# Spreading of a sharp coverage edge

A Pb submonolayer on Cu(100) ends at a straight edge. Treat it as a model system: adatoms cover the half-plane $x<0$ with coverage $\theta_0$ (adatoms per surface site), and $x>0$ is bare. The terrace is unbounded, nothing desorbs, and the collective diffusion coefficient $D$ does not depend on coverage. **If one condition is changed, how do the amount that crosses $x=0$ and the position of a chosen coverage contour respond?**

## The tool

The coverage obeys $\partial_t\theta=D\,\partial_x^2\theta$. Set $\theta=f(u)$ with $u=x/(2\sqrt{Dt})$. The equation becomes $f''=-2uf'$, so $f'\propto e^{-u^2}$. With $f(-\infty)=\theta_0$ and $f(\infty)=0$,

$$\theta(x,t)=\frac{\theta_0}{2}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

With site density $n_s$ and initial adsorbate density $n_0=n_s\theta_0$, the net flux through $x=0$ is

$$J=-n_sD\,\partial_x\theta\big|_{x=0}=\frac{n_0}{2}\sqrt{\frac{D}{\pi t}}.$$

Integration from 0 to $t$ gives the net number crossed per unit edge length:

$$N=n_0\sqrt{\frac{Dt}{\pi}}.$$

## The starting case

Take $\theta_0=0.4$, $T=400$ K and $t=100$ s. The assumed parameters are $n_s=15$ nm$^{-2}$ and $D=D_0e^{-E_a/k_BT}$, with $D_0=0.001$ cm$^2$/s and $E_a=0.5$ eV. All numerical results belong to this model.

Follow the contour $\theta_c=0.1$. Its position is $x_c=2\sqrt{Dt}\,u_c$, where $\mathrm{erfc}(u_c)=2\theta_c/\theta_0$.

## Predict, then check

Each change starts again from the starting case.

**A. The time is quadrupled.** *Stop: does $N$ quadruple?*

The profile flattens as it spreads, so the flux falls as $t^{-1/2}$. $N$ therefore rises by less than the time does: $\sqrt4=2$. The contour keeps its $u_c$, so $x_c$ also doubles.

**B. The initial coverage is halved.** *Stop: do $N$ and $x_c$ respond alike?*

$D$ is unchanged and the equation is linear, so $N$ halves. The contour behaves differently. At $x=0$ the coverage is $\theta_0/2$ for every $t>0$. The new $\theta_0/2$ equals $\theta_c$, so the contour lies at $x_c=0$ and stays there.

**C. The temperature is raised to 420 K.** *Stop: which energy governs the rise of $N$?*

Hopping is faster, so both quantities grow. Since $N\propto\sqrt D$, half the barrier enters:

$$\frac{N'}{N}=\exp\!\left[\frac{E_a}{2k_B}\left(\frac1T-\frac1{T'}\right)\right]=1.41.$$

$D$ itself grows by the square of this factor, 2.00. The contour again keeps its $u_c$, so $x_c$ grows by the same factor as $N$.

## The sizes

| Case | $N$ (per nm of edge) | $x_c$ (nm) |
|---|---|---|
| Start | 7580 | 2140 |
| A: $4t$ | 1.52 × 10⁴ | 4270 |
| B: $\theta_0/2$ | 3790 | 0 |
| C: 420 K | 1.07 × 10⁴ | 3020 |

*Last stop: which changes can be told apart by the shape of $\theta/\theta_0$ against $x$?*

A and C both stretch this curve through the product $Dt$, so a single profile cannot separate a longer time from a larger $D$. B leaves the curve unchanged and rescales the coverage alone.

Where does each changed profile meet the contour $\theta_c=0.1$? The plot shows the coverage $\theta$ itself, not $\theta/\theta_0$, against $x$ for the starting case ($\theta_0=0.4$, $T=400$ K, $t=100$ s) and for A, B and C, each with only its one condition changed. A and C pivot about the same point at $x=0$ and meet $\theta_c$ farther out than the starting profile, while B meets it exactly at $x=0$.

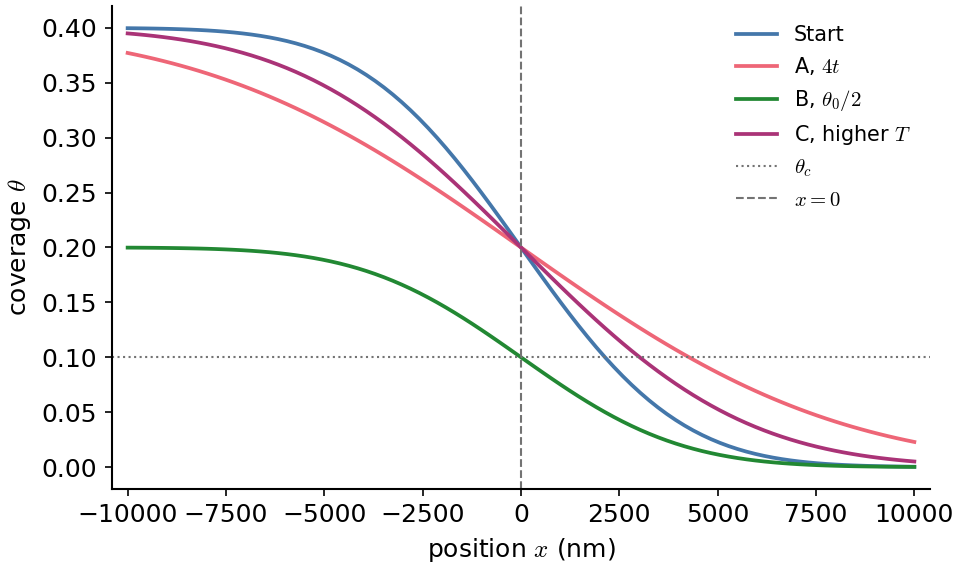

